# How local is the self-energy on the bcc lattice?

## Problem

Place a Hubbard model with one orbital per site on the body-centred cubic (bcc) lattice of iron, with cube edge $a$ and $Z=8$ nearest neighbours:

$$H=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.}\right)+U\sum_i n_{i\uparrow}n_{i\downarrow}.$$

Assume a hopping $t$ = 0.3 eV and an on-site repulsion $U$ = 1.2 eV. The results belong to this model, not to the metal. Take one electron per site and a state with the full spin and lattice symmetry.

The self-energy $\Sigma$ is the interaction's correction to the band energy $\varepsilon_k$ in the propagator, $G_k(i\omega)=[i\omega-\varepsilon_k-\Sigma_k(i\omega)]^{-1}$. The Hartree term $U/2$ has been cancelled against the chemical potential. We call $\Sigma$ *local* if it is independent of $k$.

**(a)** Show that $\Sigma$ becomes local on the hypercubic lattice ($Z=2d$) as the dimension $d\to\infty$.

**(b)** For bcc at zero temperature and order $U^2$, find the scattering weight of an added electron,

$$S_k=-\frac1\pi\int_0^\infty \operatorname{Im}\Sigma_k(\omega+i0)\,d\omega .$$

**(c)** Find the error in $S_k$ made by treating $\Sigma$ as local.

## Solution

Set $\hbar=1$, so imaginary time $\tau$ and $\beta=1/k_BT$ are in eV⁻¹. An overbar denotes a Brillouin-zone average. The propagator across a lattice vector $R$ is dimensionless:

$$G_R(\tau)=-\langle \mathcal T c_R(\tau)c_0^\dagger(0)\rangle=\overline{e^{ik\cdot R}G_k(\tau)}.$$

### (a) The limit of large dimension

**Scale the hopping.** With neighbour vectors $\delta$,

$$\varepsilon_k=-Zt\gamma_k,\qquad \gamma_k=\frac1Z\sum_\delta e^{ik\cdot\delta}.$$

Orthogonality of plane waves gives $\overline{\gamma_k^2}=1/Z$. The root-mean-square (rms) band energy is therefore $t^*=t\sqrt Z$, or 0.849 eV in the bcc model. Hold $t^*$, $U$ and $\beta$ fixed as $d$ grows, so that $t\propto d^{-1/2}$.

A site $n$ hops away is first reached at order $t^n$, along at most $n!$ shortest paths. Power counting thus gives $G_R=O(d^{-n/2})$.

**Bound the second order.** A positive, normalised spectral function implies $|G_k(\tau)|\le1$. Parseval's theorem then gives $\sum_R|G_R|^2\le1$. Each $R\ne0$ belongs to a set of at least $Z$ symmetry-equivalent sites, so $|G_R|\le Z^{-1/2}$.

In the second-order diagram, three propagators join two vertices:

$$\Sigma_R(\tau)=-U^2\,G_R(\tau)^2\,G_{-R}(-\tau).\tag{1}$$

Hence the nearest-neighbour element obeys $|\Sigma_1(\tau)|\le U^2Z^{-3/2}$. For the whole nonlocal part, $\delta\Sigma_k=\Sigma_k-\Sigma_{R=0}$,

$$\overline{|\delta\Sigma_k(\tau)|^2}=\sum_{R\ne0}|\Sigma_R(\tau)|^2\le\frac{U^4}{Z^2}\sum_R|G_{-R}(-\tau)|^2\le\frac{U^4}{Z^2}.$$

Fourier transformation over $0<\tau<\beta$ bounds the rms of $\delta\Sigma_k(i\omega)$ by $\beta U^2/Z$.

**Count higher orders.** Skeleton diagrams are built from full propagators, have no self-energy insertions and stay connected when one line is cut. Separating their vertices into two groups takes at least three cuts, because two would isolate an insertion. By Menger's theorem, three independent paths join any two vertices.

Moving an internal vertex $n$ hops from another costs at least the factor $d^{-3n/2}$ and offers $O(d^n)$ sites. The product vanishes as $d\to\infty$, so the vertices collapse onto one site. For the two end vertices, the same count gives $\Sigma_1=O(d^{-3/2})$, which contributes

$$Z\gamma_k\Sigma_1=-\frac{\Sigma_1}{t}\,\varepsilon_k,\qquad \frac{\Sigma_1}{t}=O(1/d).$$

Order by order, for $k$ with $|\varepsilon_k|$ of order $t^*$,

$$\boxed{\Sigma_k(i\omega)=\Sigma(i\omega)+O(1/d).}$$

At $k=0$, where $|\varepsilon_k|=t^*\sqrt Z$, the nearest-neighbour term is $O(d^{-1/2})$, still $O(1/d)$ relative to the band energy.

### (b) The bcc lattice

The sites are $R=(a/2)(l_1,l_2,l_3)$, with the integers all even or all odd. With $q=ka/2$,

$$\gamma_k=\cos q_x\cos q_y\cos q_z.$$

At order $U^2$ we insert free propagators into (1). Their zero-temperature occupation is $n_k=(1+\operatorname{sgn}\gamma_k)/2$, with $G_k(0^+)=n_k-1$ and $G_k(0^-)=n_k$. The sign factorises into three square waves $\operatorname{sgn}\cos q$, whose Fourier coefficients are

$$s_l=\frac{2}{\pi l}\sin\frac{\pi l}{2},\qquad s_0=0.$$

Therefore

$$G_R(0^\pm)=\tfrac12\left(\mp\delta_{R0}+w_R\right),\qquad w_R=s_{l_1}s_{l_2}s_{l_3}.$$

The spectral representation gives $S_k=-\Sigma_k(\tau=0^+)$, so (1) yields

$$S_k=\frac{U^2}{8}\left[1+f(q_x)f(q_y)f(q_z)\right],\qquad f(q)=\sum_l s_l^3e^{ilq}.$$

Cubing the coefficients convolves three square waves. Two give the triangle $1-2|q|/\pi$ for $|q|\le\pi$. The third gives, for $|q|\le\pi/2$,

$$f(q)=\frac1\pi\int_{-\pi/2}^{\pi/2}\left(1-\frac{2|q-p|}{\pi}\right)dp=\frac12-\frac{2q^2}{\pi^2},$$

continued by $f(q+\pi)=-f(q)$.

The local weight is $S_{\rm loc}=U^2/8$ = 0.180 eV². The nearest-neighbour element is $\Sigma_1(0^+)=-(2/\pi)^9S_{\rm loc}$ = −0.00309 eV².

| Point | $S_k/S_{\rm loc}$ | $S_k$ (eV²) |
|---|---|---|
| Band bottom, $q=0$ | $9/8$ | 0.2025 |
| Fermi surface, $\gamma_k=0$ | $1$ | 0.1800 |
| Band top, $q=(\pi,0,0)$ | $7/8$ | 0.1575 |

### (c) Error of the local approximation

Since $\overline{f^2}=2/15$, the rms of $S_k/S_{\rm loc}-1$ is $(2/15)^{3/2}$.

To compare with powers of $Z$, note that $\sum_Rw_R^2=1$ by Parseval's theorem. Sign changes of the odd $l_i$ give eight sites with equal $w_R$. Thus $|w_R|\le Z^{-1/2}$ and $\sum_Rw_R^6\le Z^{-2}$.

| Ratio at $\tau=0^+$ | Value | Bound for $Z=8$ |
|---|---|---|
| Neighbour to on-site $G$, magnitude | $(2/\pi)^3$ = 0.258 | $Z^{-1/2}$ = 0.354 |
| Neighbour to on-site $\Sigma$ | $(2/\pi)^9$ = 0.0172 | $Z^{-3/2}$ = 0.0442 |
| Rms nonlocal to on-site $\Sigma$ | $(2/15)^{3/2}$ = 0.0487 | $1/Z$ = 0.125 |

For this half-filled model at zero temperature and order $U^2$, a local self-energy misses $S_k$ by **0.00876 eV² rms, or 4.87 % of the local weight**. Because $|f|\le1/2$, the largest error is 12.5 % of that weight. The eight nearest neighbours supply a share $8(2/\pi)^{18}/(2/15)^3$ = 99.6 % of the mean-square error.

The scattering weight falls from 0.2025 eV² at the band bottom to 0.1575 eV² at the band top, crossing the local value at the Fermi surface. The plot follows $S_k$ along $q=(q_x,0,0)$ at zero temperature and order $U^2$, with $U$ = 1.2 eV. Keeping only the on-site and nearest-neighbour terms, $S_{\rm loc}[1+8(2/\pi)^9\gamma_k]$, reproduces nearly all of this variation and slightly overshoots it at the band edges.

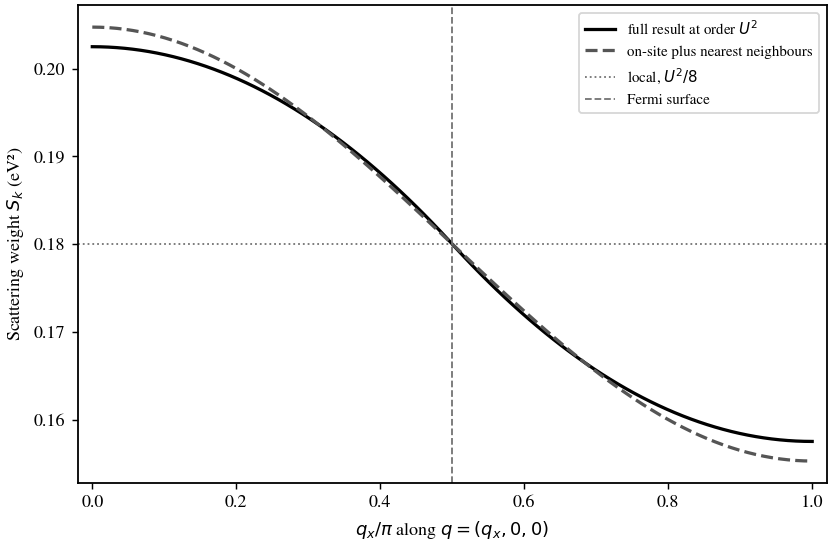

